EQUALISATION TIME OF A RESISTIVE BITLINE PAIR

Conventions
Two identical uniform bitlines, each with total resistance R and total capacitance C. All capacitance goes to fixed potentials; none couples the two lines. Inductance and leakage are set to zero.
y = distance from the open far end, divided by the line length. So y = 0 is the open end and y = 1 is the switched end.
At y = 1 a resistance Req joins the lines, and a resistance Rp ties each line to the precharge rail at voltage Vp. The switches close at t = 0 and are ohmic from then on. The cells and the sense amplifier are disconnected.
v₁, v₂ = line voltages; d = v₁ − v₂; m = (v₁ + v₂)/2 − Vp.
G = 2/Req + 1/Rp and B = RG. B is a pure number. R, C, Req and Rp are positive and finite unless a limit is named.

PROBLEM 1. From two lines to one

Find the equations and end conditions for d and m.

Solution
Current in line 1 towards the switches: i₁ = −(1/R) ∂v₁/∂y.
Charge balance on a short piece: C ∂v₁/∂t = −∂i₁/∂y. Hence

RC ∂v₁/∂t = ∂²v₁/∂y², and the same for v₂.

Open end: no current, so ∂v₁/∂y = ∂v₂/∂y = 0 at y = 0.
Switched end: the arriving current leaves through Req and Rp,

−(1/R) ∂v₁/∂y = (v₁ − v₂)/Req + (v₁ − Vp)/Rp,
−(1/R) ∂v₂/∂y = (v₂ − v₁)/Req + (v₂ − Vp)/Rp.

Subtract. The Req terms add up to 2d/Req, and Vp drops out:

−∂d/∂y = R(2/Req + 1/Rp) d = B d at y = 1.

Take the mean instead. The Req terms cancel:

−∂m/∂y = (R/Rp) m at y = 1.

Both d and m obey the diffusion equation above, and neither drives the other. The factor 2 has a simple reading: the midpoint of Req stays at the mean voltage, so each line sees Req/2 to that point, in parallel with Rp.

PROBLEM 2. Decay rates

Find all modes d = u(y) e^(−λt).

Solution
Put μ = λRC. Then u″ = −μu, with u′(0) = 0 and u′(1) = −B u(1).

Sign of μ. For two functions u, w that meet the end conditions,
∫₀¹ (u w″ − w u″) dy = [u w′ − w u′]₀¹ = −B u(1)w(1) + B w(1)u(1) = 0.
The problem is therefore symmetric: μ is real, and modes with different μ are orthogonal. Multiply u″ = −μu by u and integrate by parts:

μ ∫₀¹ u² dy = ∫₀¹ u′² dy + B u(1)² > 0.

So μ = k² with k > 0. The open end selects u = cos(ky). The switched end gives k sin k = B cos k. A zero of cos k would need sin k = 0 as well, which is impossible, so division is allowed:

k tan k = B = R(2/Req + 1/Rp), λ = k²/(RC).

Count of roots. The derivative of k tan k is (k + sin k cos k)/cos²k, which is positive for k > 0. On each interval (n − 1)π < k < (n − ½)π, n = 1, 2, …, the function rises from 0 to ∞ and meets B once. On the intervals between them it is negative. So there is one root kₙ in each such interval, and the slowest differential mode has

0 < k₁ < π/2, τ₁ = RC/k₁².

The mean m has the same modes with B replaced by R/Rp. Its B is smaller, so its slowest mode decays more slowly than that of d.

PROBLEM 3. Share of line and switches

Find τ₁ for ideal switches and for a line of vanishing resistance. Then bound τ₁ for any B without solving for k₁.

Solution
Ideal switches: B → ∞ at fixed RC. The first root tends to π/2, so

τ₁ → 4RC/π².

Vanishing line resistance: R → 0 at fixed C and G. Then B → 0, k₁ → 0 and k₁ tan k₁ → k₁², so k₁²/B → 1 and

τ₁ → RC/B = C/G.

Bounds. From the root equation, 1/B = cot k₁/k₁. Therefore

1/k₁² − 1/B = (1 − k₁ cot k₁)/k₁².

The partial fractions of the cotangent turn the right side into

Σ 2/(n²π² − k₁²), n = 1, 2, …

Each term grows with k₁ on 0 < k₁ < π/2. The sum therefore lies between its end values: Σ 2/(n²π²) = 1/3 at k₁ → 0, and 4/π² at k₁ = π/2, where the cotangent vanishes. Multiply by RC:

C/G + RC/3 < τ₁ < C/G + 4RC/π².

C/G is the switch part; the rest is the line part. Call the pair line-limited when the switch part is below the smallest possible line part: C/G < RC/3, which means B > 3.

The slowest decay time follows the switch part at small B and levels off at the ideal-switch value at large B, staying above both throughout. The plot shows τ₁ in units of RC, which depends on B alone, together with these two limits. The vertical line at B = 3 marks where the line-limited range begins, to its right.

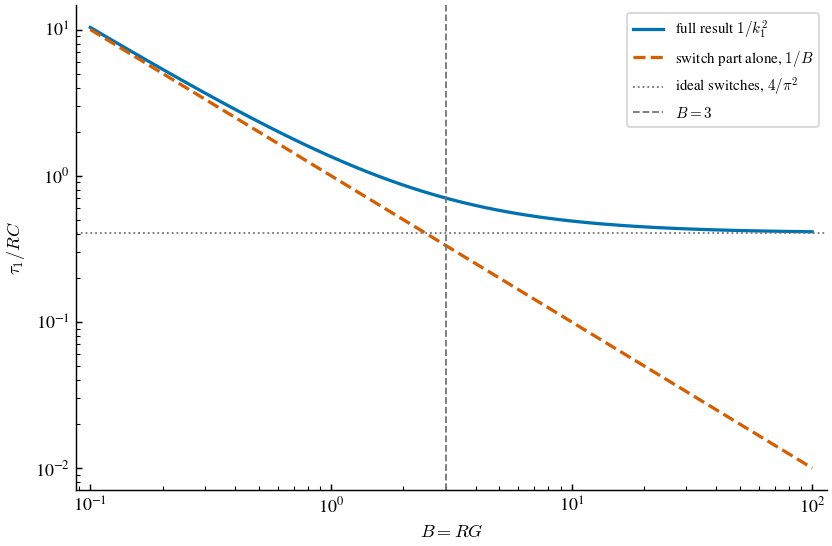

PROBLEM 4. Starting from a full split

At t = 0 the difference is D₀ > 0 along the whole pair. Find d(y,t), and show that the far end is the last place to equalise.

Solution
Expand D₀ in the modes, which are complete by the Sturm–Liouville theorem:

d = D₀ Σ Aₙ cos(kₙy) e^(−kₙ²t/RC).

Orthogonality gives

Aₙ = ∫₀¹ cos(kₙy) dy / ∫₀¹ cos²(kₙy) dy = 4 sin kₙ/(2kₙ + sin 2kₙ).

Place of the largest difference. First, d cannot become negative. By the maximum principle a negative minimum would have to sit at an end. At y = 0 the even continuation of d turns the end into an interior point. At y = 1 a minimum needs ∂d/∂y ≤ 0, but the end condition gives ∂d/∂y = −Bd > 0 there.
Next, the slope s = ∂d/∂y obeys the same diffusion equation. It starts at 0 inside the line, is 0 at y = 0, and equals −Bd ≤ 0 at y = 1. By the maximum principle s ≤ 0 throughout. So d falls from the far end towards the switches, and its largest value is d(0,t).

PROBLEM 5. A time that guarantees the residue

Find a time after which the difference is below δ everywhere on the pair, using the first mode.

Solution
At the far end each cosine is 1:

d(0,t) = D₀ (A₁e^(−k₁²t/RC) + A₂e^(−k₂²t/RC) + …).

Signs: kₙ lies in the interval (n − 1)π to (n − ½)π, so sin kₙ has the sign of (−1)ⁿ⁻¹. The denominator 2kₙ + sin 2kₙ is positive. The series alternates, starting with a positive term.

Sizes: tan kₙ = B/kₙ gives |sin kₙ| = B/√(B² + kₙ²) and sin 2kₙ = 2Bkₙ/(B² + kₙ²). Hence

|Aₙ| = 2B √(B² + kₙ²) / [kₙ(B² + B + kₙ²)].

Treat k as continuous at fixed B. The logarithmic derivative is
k/(B² + k²) − 2k/(B² + B + k²) − 1/k.
The first term is smaller than 1/k, so the total is negative and |Aₙ| falls with n. The exponentials fall with n too.

An alternating series with falling terms lies between 0 and its first term:

0 < d(0,t) < A₁D₀ e^(−t/τ₁) for t > 0.

Set the upper bound equal to δ, with δ < A₁D₀:

t_eq = τ₁ ln(A₁D₀/δ), τ₁ = RC/k₁², k₁ tan k₁ = R(2/Req + 1/Rp).

By Problem 4 the far end has the largest difference, so from t_eq on the whole pair is below δ. For ideal switches k₁ = π/2 and A₁ = 4/π:

t_eq = (4RC/π²) ln(4D₀/(πδ)).

PROBLEM 6. Polycide pair with line-limited equalisation

A model polycide pair has these assumed parameters:
sheet resistance 6 Ω per square
line length 500 µm, line width 0.3 µm
capacitance per length 0.3 fF/µm
Req = 1000 Ω, Rp = 2000 Ω

The lines start at 1.2 V and 0 V, and the rail sits at half the supply, Vp = D₀/2. The difference has to fall below 1 mV.
(a) Is the pair line-limited?
(b) How long must equalisation last?
(c) Which shortens it more: ideal switches, or half the line length with the same switches?

Solution
(a) R = sheet resistance × length/width = 10000 Ω.
C = 150 fF, so RC = 1.50 ns.
B = R(2/Req + 1/Rp) = 25.
B exceeds 3, so the pair is line-limited.
Switch part: C/G = 0.0600 ns.
The bounds of Problem 3 place τ₁ between 0.560 ns and 0.668 ns.

(b) The first root of k tan k = B is k₁ = 1.510. Then
τ₁ = RC/k₁² = 0.657 ns,
A₁ = 1.271,
t_eq = τ₁ ln(A₁D₀/δ) = 4.82 ns.

The mean of the two lines starts at Vp, so m = 0 at all times and needs no extra wait. With a rail away from the midpoint m would be excited; its slowest time constant follows from k tan k = R/Rp and is 0.869 ns.

(c) Ideal switches: τ₁ = 4RC/π² = 0.608 ns and t_eq = 4.46 ns. The gain is 0.362 ns.

Half the length: R and C both halve, so RC falls to a quarter and B to 12.5. The new root is k₁ = 1.455, which gives τ₁ = 0.177 ns and t_eq = 1.30 ns. The gain is 3.52 ns.

In this model the shorter line gains more than ideal switches do. Ideal switches remove the switch part but leave 4RC/π² in place; halving the length divides that floor by four.